## Problem: two tracer populations in a squeezed film

A Newtonian adhesive film lies between no-slip circular pads of radius $R$. The gap $h$ falls from $h_0=$ 8 µm to the diameter $d=$ 3 µm of the conductive particles. The counted objects are

- $N_m$ midplane tracers, the centres of the conductive particles, spread evenly over the pad area;
- $N_u$ fine markers, spread evenly through the film volume.

$N_m$ and $N_u$ are the numbers under the pad at $h_0$. The detector doesn't distinguish the two kinds. It gives the total count $N$ under the pad at four gaps. The data are made for this exercise and rounded to tens.

| $h$ (µm) | $N$ |
|---|---|
| 7 | 8420 |
| 6 | 6890 |
| 4 | 4120 |
| 3 | 2880 |

Each count has an independent error of zero mean and standard deviation $\sigma=$ 10, rounding included. The gap readings are taken as error-free; $h_0$ has a standard uncertainty of 0.1 µm.

**Find** $N_m$, $N_u$, the midplane share $w=N_m/(N_m+N_u)$ and the captured fraction $F$ of all tracers at $h=d$, with errors.

## Forward model

Premises: $h\ll R$, no inertia, incompressible film, pads approaching symmetrically about $z=0$. Tracers are point-like, follow the flow and don't disturb it.

**Flow.** In the lubrication limit the pressure is independent of $z$, so $u_r$ is parabolic in $z$ and vanishes at $z=\pm h/2$. Volume balance inside radius $r$ reads

$$2\pi r\int_{-h/2}^{h/2}u_r\,dz=-\pi r^2\dot h .$$

Hence

$$u_r=-\frac{3r\dot h}{4h}\left(1-\frac{4z^2}{h^2}\right).$$

**Midplane tracers.** By symmetry they stay at $z=0$, where

$$\frac{d\ln r}{d\ln h}=-\frac34\quad\Rightarrow\quad r=r_0\,s^{-3/4},\qquad s=\frac{h}{h_0}.$$

Those with $r_0\le R\,s^{3/4}$ are still under the pad. Their share of the initial area is $s^{3/2}$.

**Uniform markers.** Incompressible flow keeps a uniform number density uniform. During squeezing $u_r\ge0$, so nothing enters at the rim. The retained share is the volume ratio $s$.

The total count is therefore linear in the unknowns:

$$N(s)=N_u\,s+N_m\,s^{3/2}.$$

Equivalently, $N/s$ is a straight line in $\sqrt s$, with intercept $N_u$ and slope $N_m$.

## Inversion

Equal errors in $N$ call for minimising $\sum_i(N_i-N_us_i-N_ms_i^{3/2})^2$. Define

$$A=\sum s_i^2,\quad B=\sum s_i^{5/2},\quad C=\sum s_i^3,\quad D=AC-B^2,$$
$$P=\sum s_iN_i,\quad Q=\sum s_i^{3/2}N_i .$$

The normal equations $AN_u+BN_m=P$ and $BN_u+CN_m=Q$ give

$$N_u=\frac{CP-BQ}{D},\qquad N_m=\frac{AQ-BP}{D}.$$

Results: $N_u=$ 3980, $N_m=$ 6026, $w=$ 0.602. All four residuals are smaller than $\sigma$.

The counts divided by $s$ are compared with the fitted line and with the two lines that the same total $N_u+N_m$ would give if all tracers were of one kind, for $h_0=$ 8 µm. The data follow the fitted line between these two limits, which meet at $s=1$. The intercept $N_u$ is an extrapolation from the smallest measured $\sqrt s=$ 0.612 to zero.

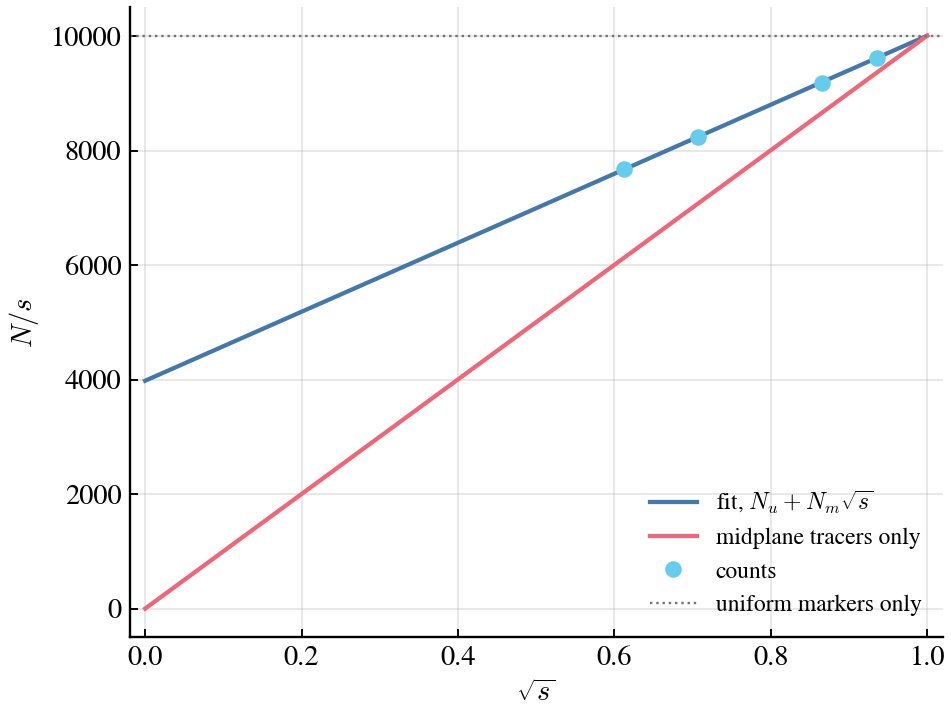

At the end gap, with $s_d=d/h_0$:

| Population | Captured fraction |
|---|---|
| midplane, $s_d^{3/2}$ | 0.230 |
| uniform, $s_d$ | 0.375 |
| all, $F=(1-w)s_d+w\,s_d^{3/2}$ | 0.287 |

## Counting errors

Both estimates are linear in the data:

$$\delta N_u=\sum_i\frac{Cs_i-Bs_i^{3/2}}{D}\,\delta N_i,\qquad \delta N_m=\sum_i\frac{As_i^{3/2}-Bs_i}{D}\,\delta N_i .$$

Squaring, averaging and using independence:

$$\operatorname{var}N_u=\frac{\sigma^2C}{D},\quad \operatorname{var}N_m=\frac{\sigma^2A}{D},\quad \operatorname{cov}(N_u,N_m)=-\frac{\sigma^2B}{D}.$$

The standard errors are 63 for $N_u$ and 73 for $N_m$. Their correlation is $-B/\sqrt{AC}=$ −0.993: an excess in one is offset by a deficit in the other. The sum $N_0=N_u+N_m$ has variance $\sigma^2(A+C-2B)/D$, a standard error of 13, smaller than that of either part.

For the share, to first order, $\delta w=(N_u\,\delta N_m-N_m\,\delta N_u)/N_0^2$, so

$$\sigma_w^2=\frac{\sigma^2}{DN_0^4}\left(N_u^2A+N_m^2C+2N_uN_mB\right).$$

This gives $\sigma_w=$ 0.0067. Since $\partial F/\partial w=-s_d(1-\sqrt{s_d})$, the counting error of $F$ is 9.7 × 10⁻⁴.

## Error of the initial gap

A change of $h_0$ rescales all $s_i$ together. The fitted curve $N(h)$ stays the same if

$$N_u\propto h_0,\qquad N_m\propto h_0^{3/2}.$$

Thus $N_m/N_u\propto h_0^{1/2}$, and to first order

$$\delta w=\tfrac12\,w(1-w)\frac{\delta h_0}{h_0}.$$

In $F=N(d)/N_0$ the fitted numerator is unchanged, while $N_0$ shifts:

$$\frac{\delta F}{F}=-\left(1+\frac w2\right)\frac{\delta h_0}{h_0}.$$

The contributions are 0.0015 to $w$ and 0.0047 to $F$. Taking the error of $h_0$ as independent of the counting errors, the parts add in quadrature:

- $w=$ 0.602 ± 0.007
- $F=$ 0.2875 ± 0.0048

Counting dominates the error of $w$; the initial gap dominates that of $F$. For these data, better counts sharpen the inferred composition, and a better $h_0$ sharpens the captured fraction.